SERIES RESISTANCE IN THE MEASURED CAPACITANCE OF AN MIS CAPACITOR

1. Circuit, conventions, result

A metal-insulator-semiconductor capacitor is held at a fixed gate bias. A small sinusoidal voltage of angular frequency ω = 2πf is added. All voltages and currents below are the small deviations from the bias point.

Equivalent circuit:
- C > 0: differential capacitance of the gate stack.
- G ≥ 0: conductance in parallel with C.
- R_s > 0: resistance in series with the pair, made up of the undepleted silicon and the back contact.

Voltages and current:
- v: voltage at the terminals.
- u: voltage across C and G.
- i: current, the same in R_s and in the pair.

Parallel mode is a convention for the reading. The terminal current is written as i = G_m v + C_m dv/dt, with real G_m and C_m. For phasors with time factor exp(iωt) this means a terminal admittance Y_m = G_m + iωC_m. In phasor expressions a factor i in front of ω or x is the imaginary unit.

Abbreviations:
g = R_s G
x = ωR_s C
D = (1 + g)² + x²

Result:
(1) C_m = C/D = C/[(1 + R_s G)² + (ωR_s C)²]
(2) G_m = [G(1 + R_s G) + R_s ω²C²]/D

Since D > 1, the reading C_m lies below C.

2. Derivation A: phasor admittances

Step 1. The parallel pair has admittance Y = G + iωC. The current phasor is Y times the phasor of u.

Step 2. The terminal voltage is the sum of the drops: v = u + R_s Y u = (1 + R_s Y)u.

Step 3. Current divided by terminal voltage gives
(3) Y_m = Y/(1 + R_s Y).

Step 4. The denominator is 1 + R_s Y = (1 + g) + ix. Its squared modulus is D. Multiply numerator and denominator by the conjugate:
Y_m = (G + iωC)(1 + g − ix)/D.

Step 5. Expand the numerator.
Real part: G(1 + g) + ωCx.
Imaginary part: ωC(1 + g) − Gx.

Step 6. Since Gx = GωR_s C = ωCg, the imaginary part reduces to ωC. Since ωCx = R_s ω²C², the real part is the numerator of (2).

Step 7. Compare with Y_m = G_m + iωC_m. The imaginary part gives (1), the real part gives (2). ∎

Reading of the result. Step 2 gives |u|²/|v|² = 1/D, so C_m|v|² = C|u|². The resistor takes part of the applied voltage, and the reading falls with the square of the voltage left on the capacitor.

3. Derivation B: step response and superposition

This route works with real functions of time. It finds the current after a voltage step, then builds the sine wave from steps.

Step 1. At t = 0 the terminal voltage jumps from 0 to V₀, with u = 0 before the jump. The current through R_s is finite, so u is continuous and starts from 0. Current balance at the inner node for t > 0:
C du/dt + Gu = (V₀ − u)/R_s.

Step 2. Multiply by R_s and divide by 1 + g:
τ du/dt + u = V₀/(1 + g), with τ = R_s C/(1 + g).
The solution with u(0) = 0 is
u(t) = V₀[1 − exp(−t/τ)]/(1 + g).

Step 3. The current is (V₀ − u)/R_s. Per volt of step it is
a(t) = a∞ + b(t),
a∞ = G/(1 + g),
b(t) = exp(−t/τ)/[R_s(1 + g)].
The constant part is the steady leakage. The decaying part is the charging transient.

Step 4. Let v(t) start from zero at some past time and vary continuously. It is a sum of small steps v′(t′)dt′, where the prime on v means the time derivative. The circuit is linear and its elements are constant, so the currents add:
i(t) = ∫ a(t − t′) v′(t′) dt′, over all t′ < t.
The constant part of a integrates to a∞v(t). With s = t − t′ the rest becomes
(4) i(t) = a∞v(t) + ∫₀^∞ b(s) v′(t − s) ds.

Step 5. Take v = V sin ωt, switched on at a zero crossing a time T ago. Replacing it by an endless sine changes (4) by at most
ωV ∫_T^∞ b(s) ds = ωV C exp(−T/τ)/(1 + g)².
This tends to zero as T grows, so the endless sine gives the steady state.

Step 6. Use
v′(t − s) = ωV(cos ωt cos ωs + sin ωt sin ωs).
The part of i proportional to v′(t) = ωV cos ωt defines C_m. The part proportional to v(t) defines G_m:
(5) C_m = ∫₀^∞ b(s) cos ωs ds
(6) G_m = a∞ + ω ∫₀^∞ b(s) sin ωs ds

Step 7. Define
J = ∫₀^∞ exp(−s/τ) cos ωs ds,
K = ∫₀^∞ exp(−s/τ) sin ωs ds.
Integration by parts gives J = τ − ωτK and K = ωτJ. Hence
J = τ/(1 + ω²τ²), K = ωτ²/(1 + ω²τ²).

Step 8. Insert J into (5):
C_m = τ/[R_s(1 + g)(1 + ω²τ²)].
Here τ/[R_s(1 + g)] = C/(1 + g)² and ωτ = x/(1 + g). Therefore
C_m = C/[(1 + g)² + x²],
which is (1).

Step 9. Insert K into (6):
G_m = G/(1 + g) + x²/[R_s(1 + g)D].
On the common denominator (1 + g)D the numerator is
G(1 + g)² + Gx² + x²/R_s = G(1 + g)² + (1 + g)x²/R_s.
Cancel 1 + g and use x²/R_s = R_s ω²C². This is (2). ∎

Reading of the result. C_m is the cosine-weighted area under the charging transient. At low frequency the cosine stays near 1 while the transient lasts, and the whole area counts. At higher frequency the cosine changes sign within the transient, and parts of the area cancel.

4. What each route assumes

Both routes:
- The response is linear in the small signal.
- The bias point and the circuit elements do not change in time.
- The series element is a real resistance, without capacitance of its own.
- The circuit is lumped: one current passes through R_s and the pair.

Route A:
- A sinusoidal steady state exists at ω.
- C, G and R_s are needed at this one frequency. The algebra stays valid if C and G take other values at other frequencies.
- R_s = 0 is allowed and gives C_m = C.

Route B:
- C, G and R_s are the same constants throughout the transient. This gives the single exponential with time τ.
- The deviation u is zero before the step.
- R_s > 0, since the initial current per volt is 1/R_s. The case R_s = 0 is reached as a limit of (1).
- The steady state is derived, with the remainder bounded in step 5.

5. Error bound without leakage

Set G = 0. Then (1) becomes C_m = C/(1 + x²). Define the relative error with respect to the true capacitance:
δ = (C − C_m)/C = x²/(1 + x²).

Require δ < e with 0 < e < 1. Multiply out: x² < e(1 + x²), so x²(1 − e) < e, and
(7) ωR_s C < √[e/(1 − e)].

The ratio of this bound to √e is 1/√(1 − e), which tends to 1 as e → 0. For small e the condition is therefore ωR_s C below about √e. Since √e is smaller than the bound in (7), ωR_s C < √e is sufficient for every e in the stated interval.

The convention for the error matters. With respect to the reading,
(C − C_m)/C_m = x²,
and the condition for an error below e is ωR_s C < √e without approximation.

For e = 0.01 the bound in (7) is 0.1005, and √e is 0.1000.

6. A capacitor of 1 nF on lightly doped silicon

Model of the series resistance. Current flows through a silicon column with the area of the gate, then through the back contact. Assumed parameters:
- resistivity ρ = 20 Ω cm
- column length d = 500 µm
- area A = 0.01 cm²
- resistance of the poor back contact R_c = 100 Ω

Column resistance: R_b = ρd/A = 100 Ω.
Total: R_s = R_b + R_c = 200 Ω.

Check on the column as a resistor. Silicon of permittivity ε carries displacement current beside conduction current. The column impedance is R_b/(1 + iθ) with θ = ωρε. Its relative deviation from R_b has modulus θ/√(1 + θ²). With the static dielectric constant 11.7 (compiled value at 300 K, Ioffe Institute) and f = 1 MHz, this is 1.30 × 10⁻⁴. The model drops this deviation.

Readings for G = 0:

f = 10 kHz: ωR_s C = 0.0126, C_m = 999.8 pF, δ = 0.0158 %
f = 100 kHz: ωR_s C = 0.126, C_m = 984.5 pF, δ = 1.55 %
f = 1 MHz: ωR_s C = 1.26, C_m = 387.7 pF, δ = 61.2 %

Frequency limit. For e = 0.01, (7) gives f < 80.0 kHz.

Resistance limit. At 1 MHz the same error needs R_s < 16.0 Ω. This is less than R_b. In this model, an ideal back contact with R_c = 0 would still miss the target at 1 MHz.

Effect on insulator thickness. In accumulation, take C as the insulator capacitance ε_i A/t_i, with ε_i the insulator permittivity and t_i its thickness. Using C_m in place of C gives an apparent thickness ε_i A/C_m = t_i(1 + x²). At 1 MHz the model's factor is 2.58.

7. Leakage: an error that low frequency does not remove

Let ω → 0 in (1):
C_m → C/(1 + R_s G)².

The square has two causes. First, the resistive divider leaves the fraction 1/(1 + g) of v across C. Second, the small displacement current at the inner node is shared between R_s and G. The fraction supplied through R_s is (1/R_s)/(1/R_s + G) = 1/(1 + g). The terminals register this fraction.

For an assumed G = 0.0005 S the model has R_s G = 0.100. The reading is 816 pF at 100 kHz and tends to 826 pF as ω → 0.

Error condition with leakage. The requirement C_m > (1 − e)C becomes
(8) (1 + R_s G)² + (ωR_s C)² < 1/(1 − e).
A frequency that satisfies (8) exists if and only if
R_s G < 1/√(1 − e) − 1.
For e = 0.01 the right side is 0.00504. The assumed leakage exceeds it, so no frequency brings this model device within the error.

The reading C_m with the assumed leakage G = 0.0005 S is compared with the reading for G = 0 as the frequency varies, at fixed C = 1 nF and R_s = 200 Ω. Toward low frequency the curve for G = 0 approaches the true capacitance, while the curve with leakage levels off at 826 pF. Toward high frequency both readings fall and the two curves merge.

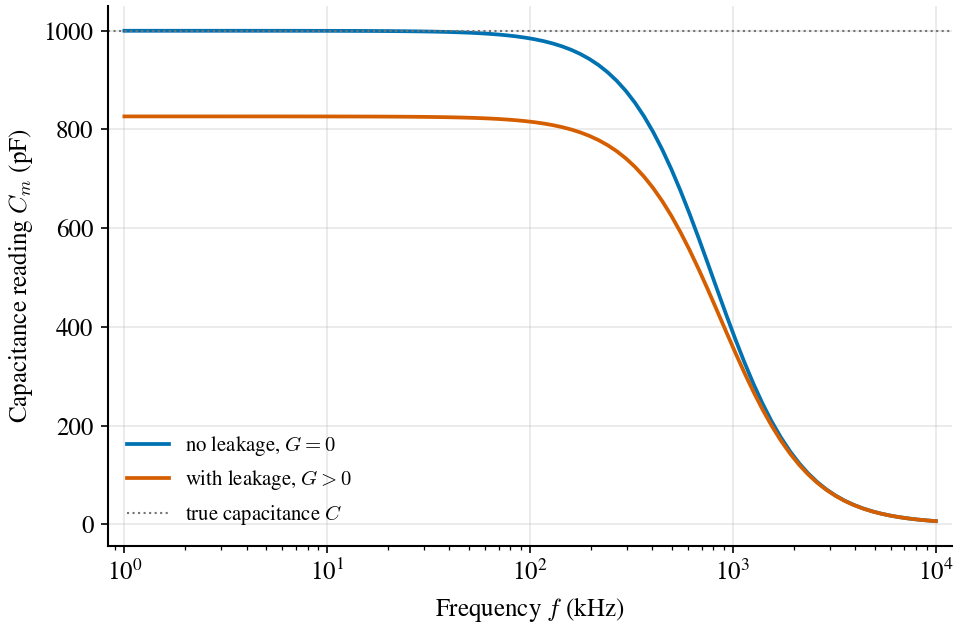

8. A C-V curve that turns over

Keep ω and R_s fixed, set G = 0, and let the bias change C. Differentiate C_m = C/(1 + x²), with x proportional to C:
dC_m/dC = (1 − x²)/(1 + x²)².

The reading rises with C for x < 1 and falls for x > 1. The maximum lies at
C* = 1/(ωR_s), with C_m = 1/(2ωR_s).

At 1 MHz the model has C* = 796 pF, below the accumulation value of 1 nF. Consider a bias sweep that starts below C* and raises C steadily to 1 nF. The reading climbs to 398 pF, then drops to 388 pF. The peak in the measured curve is produced by R_s; the true curve has none.

Two capacitances with the same reading. Replace x by 1/x in C_m = x/[ωR_s(1 + x²)]. The value is unchanged. Hence C and C*²/C give the same C_m. The partner of 1 nF is 633 pF.

The conductance separates them. For G = 0, (2) gives R_s G_m = x²/(1 + x²), which increases with x. The model values at 1 MHz are 3.06 mS for 1 nF and 1.94 mS for the partner.

9. Recovering C from the reading

Known R_s. Solve (3) for Y:
Y = Y_m/(1 − R_s Y_m).
This has the form of (3) with R_s replaced by −R_s. The same replacement in (1) and (2) gives
(9) C = C_m/[(1 − R_s G_m)² + (ωR_s C_m)²]
(10) G = [G_m(1 − R_s G_m) − R_s ω²C_m²]/[(1 − R_s G_m)² + (ωR_s C_m)²]
Both readings, C_m and G_m, enter the correction.

Finding R_s. The terminal impedance is 1/Y_m = R_s + 1/Y. Its real part is
(11) G_m/(G_m² + ω²C_m²) = R_s + G/(G² + ω²C²).
For G = 0 the left side is R_s. For G > 0 it is larger than R_s.

Error from this choice of R_s. Subtract the whole real part (11) from 1/Y_m. What remains is −iωC/(G² + ω²C²), the impedance of a capacitance
C′ = C + G²/(ω²C).
The relative excess is (G/ωC)². For the assumed leakage at 1 MHz, (11) overstates R_s by 12.6 Ω, and the corrected capacitance is too large by 0.633 %.

10. Problems with solutions

Problem 1. Two frequencies. A capacitor with G = 0 reads 0.95 nF at 100 kHz and 0.83 nF at 200 kHz. C and R_s are the same at both frequencies. Find them.

Solution. Invert C_m = C/(1 + ω²R_s²C²):
1/C_m = 1/C + R_s²C ω².
This is a straight line in ω². Its slope is
m = (1/C_b − 1/C_a)/(ω_b² − ω_a²),
where a and b mark the two readings. The intercept gives 1/C = 1/C_a − mω_a², hence C = 0.998 nF. The slope gives R_s = √(m/C) = 359 Ω.

Problem 2. Contact specification. For the silicon column of section 6 and G = 0, find the largest contact resistance that keeps δ below 0.01 at 100 kHz.

Solution. From (7), R_s must stay below √[e/(1 − e)]/(ωC) = 160 Ω. The column takes R_b = 100 Ω. The contact resistance must therefore stay below 60.0 Ω.

Problem 3. Smaller gate. Keep the insulator, ρ, d and R_c of section 6, and reduce the gate area A. The silicon column shrinks with the gate. Can δ < 0.01 be reached at 1 MHz with G = 0?

Solution. Let c = C/A be the capacitance per area, which stays fixed. Then
ωR_s C = ωcA(ρd/A + R_c) = ωc(ρd + R_c A).
The contact term vanishes as A → 0. The column term ωcρd does not depend on A and equals 0.628. This is above the bound 0.101. No gate area reaches the target in this column model; a smaller ρd, a smaller c or a lower frequency is needed.